\section*{Front-layer collection in a photodiode: why does it not vanish at short wavelengths?}

I am working out the spectral response of a GaAs homojunction photodiode that is lit through its p-type front layer. One version has a bare GaAs surface. The other carries an AlGaAs window on the same front layer. I want the number of electrons that the front layer delivers to the junction per photon entering the GaAs, as a function of the absorption coefficient $a$.

When $a$ grows, the electrons are generated ever closer to the front surface, and that is where they recombine. I therefore expected the collected share to go to zero. When I solve the diffusion equation numerically, it levels off at a positive value instead. How does the formula follow, what is the limiting value, and what does the window change in it?

\section*{Answer}

The limiting value is the probability that an electron released right at the front surface diffuses to the junction before it recombines. For a finite surface recombination velocity this probability is positive. The window changes it by lowering that velocity. The derivation first finds the collection probability for every depth, then averages it over the absorption profile.

\subsection*{Premises and conventions}

The coordinate $z$ runs from the front face of the GaAs, $z=0$, to the edge of the depletion region, $z=x$. The face at $z=0$ is either the bare surface or the interface with the window. The premises are these.

\begin{itemize}
\item The problem is one-dimensional and steady. The front layer is neutral, uniformly doped and free of electric field, and the injection is low. The excess electron density $n(z)$ then moves by diffusion with coefficient $D$ and decays with a constant lifetime $\tau$. The diffusion length is $L=\sqrt{D\tau}$.
\item A photon flux $\Phi$ per unit area enters the GaAs at $z=0$ and crosses the layer once. Each absorbed photon creates one electron--hole pair. Photons reflected at the front or absorbed in the window are not part of $\Phi$.
\item Electrons recombine at the front face at the rate $S\,n(0)$ per unit area, where $S$ is the surface recombination velocity. The window, where present, acts through the value of $S$.
\item The diode is short-circuited, and the junction removes every excess electron that arrives, so $n(x)=0$.
\end{itemize}

The electron flux in the direction of increasing $z$ is $-D\,n'(z)$. Its balance with recombination and generation gives
\begin{equation}
D\,n''-\frac{D}{L^2}\,n+G=0,\qquad G(z)=a\Phi\,e^{-az}.
\label{eq:balance}
\end{equation}
At the front face the flux towards decreasing $z$ feeds the surface recombination. The boundary conditions are therefore
\begin{equation}
D\,n'(0)=S\,n(0),\qquad n(x)=0.
\label{eq:bc}
\end{equation}
The quantity sought is the collected flux per entering photon,
\begin{equation}
\eta=-\frac{D\,n'(x)}{\Phi}.
\label{eq:etadef}
\end{equation}

\subsection*{Step 1: the collection probability}

Let $f(z)$ be the solution of the source-free problem
\begin{equation}
f''=\frac{f}{L^2},\qquad D\,f'(0)=S\,f(0),\qquad f(x)=1.
\label{eq:fproblem}
\end{equation}
Multiply \eqref{eq:balance} by $f$ and integrate over the layer. Two integrations by parts move the derivatives from $n$ to $f$:
\begin{equation}
\Big[D f n'-D f' n\Big]_0^x+\int_0^x n\left(D f''-\frac{D}{L^2}f\right)dz+\int_0^x fG\,dz=0.
\label{eq:parts}
\end{equation}
The middle integral vanishes because of the differential equation for $f$. At $z=0$ the bracket equals $f(0)\,S\,n(0)-S f(0)\,n(0)=0$. At $z=x$ it equals $D\,n'(x)$, since $f(x)=1$ and $n(x)=0$. What remains is
\begin{equation}
-D\,n'(x)=\int_0^x f(z)\,G(z)\,dz .
\label{eq:recip}
\end{equation}
This step used no special form of $G$. If the generation is concentrated in a thin sheet at depth $z$, the collected fraction is $f(z)$. Hence $f(z)$ is the probability that an electron released at depth $z$ is collected.

To find $f$, write it as $A\cosh(z/L)+B\sinh(z/L)$. The condition at the front face gives $DB/L=SA$, or $B=sA$ with the dimensionless parameter
\begin{equation}
s=\frac{SL}{D}.
\end{equation}
The condition $f(x)=1$ fixes $A$, so that
\begin{equation}
f(z)=\frac{\cosh(z/L)+s\sinh(z/L)}{C},\qquad C=\cosh\frac{x}{L}+s\sinh\frac{x}{L}.
\label{eq:f}
\end{equation}

\subsection*{Step 2: average over the absorption profile}

Inserting $G$ into \eqref{eq:recip} and dividing by $\Phi$ gives
\begin{equation}
\eta=\int_0^x a\,e^{-az}f(z)\,dz .
\label{eq:etaint}
\end{equation}
Because $f''=f/L^2$, an antiderivative of $e^{-az}f$ can be sought in the form $e^{-az}(\beta f+\gamma f')$. Its derivative is
\begin{equation}
e^{-az}\left[\left(\frac{\gamma}{L^2}-a\beta\right)f+(\beta-a\gamma)f'\right].
\end{equation}
This equals $e^{-az}f$ if $\beta=a\gamma$ and $\gamma=-L^2/(a^2L^2-1)$. Therefore, for $aL\neq1$,
\begin{equation}
\eta=\frac{aL^2}{a^2L^2-1}\Big[a f(0)+f'(0)-e^{-ax}\big(a f(x)+f'(x)\big)\Big].
\label{eq:etaf}
\end{equation}
From \eqref{eq:f} the four boundary values are
\begin{equation}
f(0)=\frac1C,\quad f'(0)=\frac{s}{LC},\quad f(x)=1,\quad f'(x)=\frac{s\cosh(x/L)+\sinh(x/L)}{LC}.
\end{equation}
Substituting them yields the front-layer collection efficiency:
\begin{equation}
\eta=\frac{aL}{a^2L^2-1}\left\{\frac{s+aL-e^{-ax}\left[s\cosh(x/L)+\sinh(x/L)\right]}{s\sinh(x/L)+\cosh(x/L)}-aL\,e^{-ax}\right\}.
\label{eq:eta}
\end{equation}
The integral \eqref{eq:etaint} is finite and continuous in $a$, so at $aL=1$ the value of $\eta$ is the limit of \eqref{eq:eta}.

\subsection*{Step 3: check by solving for the density}

The same result must follow from $n(z)$ itself. For $aL\neq1$ the general solution of \eqref{eq:balance} is
\begin{equation}
n(z)=P\cosh\frac zL+Q\sinh\frac zL-K e^{-az},\qquad K=\frac{a\Phi L^2}{D(a^2L^2-1)}.
\end{equation}
The conditions \eqref{eq:bc} give
\begin{equation}
P=\frac{K}{C}\left[e^{-ax}+(s+aL)\sinh\frac xL\right],\qquad Q=s(P-K)-aLK .
\end{equation}
With these constants,
\begin{equation}
P\sinh\frac xL+Q\cosh\frac xL=\frac KC\left\{e^{-ax}\left[s\cosh\frac xL+\sinh\frac xL\right]-(s+aL)\right\},
\end{equation}
where $\cosh^2-\sinh^2=1$ was used. The collected flux is
\begin{equation}
-D\,n'(x)=-\frac{D}{L}\left[P\sinh\frac xL+Q\cosh\frac xL+aLK\,e^{-ax}\right].
\end{equation}
Since $DK/L=\Phi\,aL/(a^2L^2-1)$, division by $\Phi$ reproduces \eqref{eq:eta}.

\subsection*{Step 4: strong absorption}

Now let $a$ grow while $x$, $L$, $D$ and $S$ stay fixed. One integration by parts in \eqref{eq:etaint} gives
\begin{equation}
\eta=f(0)-e^{-ax}+\int_0^x e^{-az}f'(z)\,dz .
\label{eq:approach}
\end{equation}
By \eqref{eq:f}, $f'$ is non-negative and increases with $z$, so the last integral lies between zero and $f'(x)/a$. Both corrections to $f(0)$ vanish as $a\to\infty$, and
\begin{equation}
\lim_{a\to\infty}\eta=f(0)=\frac{1}{\cosh(x/L)+s\sinh(x/L)} .
\label{eq:limit}
\end{equation}
This is the plateau in your numerical solution. Your expectation of zero corresponds to $S\to\infty$, for which $f(0)\to0$.

The closed form also shows how the plateau is approached. Drop the terms with $e^{-ax}$ in \eqref{eq:eta} and expand the rest in $1/a$:
\begin{equation}
\eta= f(0)\left[1+\frac{S}{aD}+O\!\left(\frac{1}{a^2}\right)\right].
\label{eq:correction}
\end{equation}
For $S>0$ the efficiency thus comes down to its limit from above.

\subsection*{Step 5: a layer thin compared with the diffusion length}

Let $x/L\to0$ at a fixed value of $Sx/D$. Then $\cosh(x/L)\to1$, and
\begin{equation}
s\sinh\frac xL=\frac{Sx}{D}\,\frac{\sinh(x/L)}{x/L}\to\frac{Sx}{D}.
\end{equation}
The limit \eqref{eq:limit} becomes
\begin{equation}
f(0)\simeq\frac{1}{1+Sx/D}\qquad(x\ll L).
\label{eq:thin}
\end{equation}
This form has a direct reading. If volume recombination is left out and all electrons are released at $z=0$, the density falls linearly from $n(0)$ to zero at $z=x$. The junction then draws the flux $D\,n(0)/x$ and the surface draws $S\,n(0)$. The junction's share of the total is
\begin{equation}
\frac{D/x}{D/x+S}=\frac{1}{1+Sx/D}.
\end{equation}
Since $\cosh u\ge1$ and $\sinh u\ge u$ for $u\ge0$, the thin-layer form is an upper bound on \eqref{eq:limit}.

\subsection*{Step 6: from efficiency to spectral response}

Let the spectral response $\mathcal R$ be the short-circuit current per optical power entering the GaAs. At vacuum wavelength $\lambda$ the power per area is $hc\,\Phi/\lambda$, and the front layer contributes the current density $q\eta\Phi$, so
\begin{equation}
\mathcal R_{\mathrm{front}}=\frac{q\lambda}{hc}\,\eta .
\label{eq:resp}
\end{equation}
The depletion region and the base receive the flux $\Phi e^{-ax}$. If each photon absorbed there adds between zero and one collected pair, the efficiency of the whole diode lies between $\eta$ and $\eta+e^{-ax}$. It therefore has the same limit $f(0)$. If $a$ becomes large towards short wavelengths, the ratio of the full response to $q\lambda/(hc)$ approaches $f(0)$.

\subsection*{Numerical illustration: bare surface and window}

Take a diode at 300~K and light of wavelength 450~nm. The photon energy is 2.76~eV, which exceeds the compiled GaAs band gap of 1.42~eV at that temperature (listed by Wing, 2021).

The remaining data are assumed parameters of a model diode: absorption length $1/a=20$~nm, front-layer thickness $x=400$~nm, $L=3000$~nm and $D=40$~cm$^2$/s. The recombination velocity is assumed to be 50000~m/s at the bare surface and 100~m/s at the interface with the window. All other parameters are the same in both versions.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Bare surface & With window \\
\hline
$s=SL/D$ & 37.5 & 0.0750 \\
$S/(aD)$ & 0.250 & 5.00 × 10⁻⁴ \\
$\eta$ from \eqref{eq:eta} & 0.208 & 0.982 \\
Limit $f(0)$ from \eqref{eq:limit} & 0.166 & 0.981 \\
Thin-layer form \eqref{eq:thin} & 0.167 & 0.990 \\
$\mathcal R_{\mathrm{front}}$ in A/W & 0.0753 & 0.356 \\
\hline
\end{tabular}
\end{center}

Light absorbed beyond the front layer can add at most $e^{-20}$ to either efficiency. With the bare surface, $\eta$ is 1.25 times its limiting value, in line with the factor $1+S/(aD)$ in \eqref{eq:correction}. For equal power entering the GaAs, the front layer of this model diode delivers 4.73 times as much current with the window as without it.

Where does the collected share end up as the absorption becomes stronger? The plot shows $\eta$ from \eqref{eq:eta} against $a$ for $S=100$~m/s (window), $S=50000$~m/s (bare surface) and the limit $S\to\infty$, with $x=400$~nm, $L=3000$~nm and $D=40$~cm$^2$/s held fixed. With the window $\eta$ rises to a plateau at 0.981, with the bare surface it passes through a maximum and comes down to 0.166, and only for $S\to\infty$ does it fall towards zero.

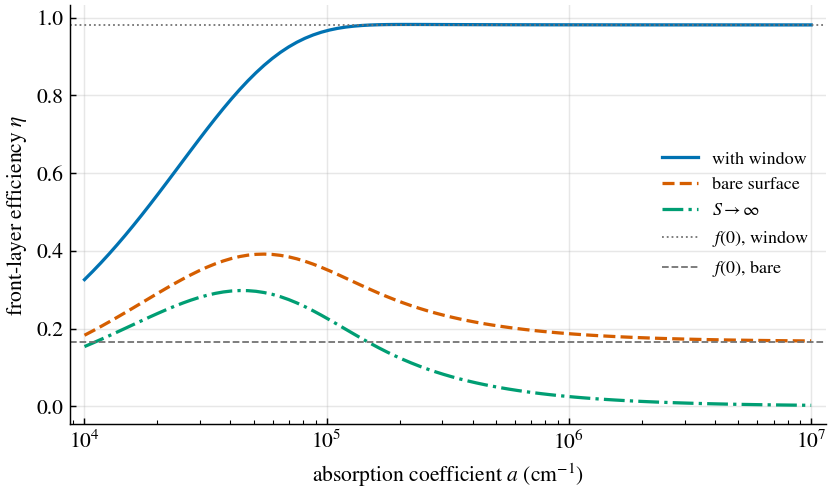

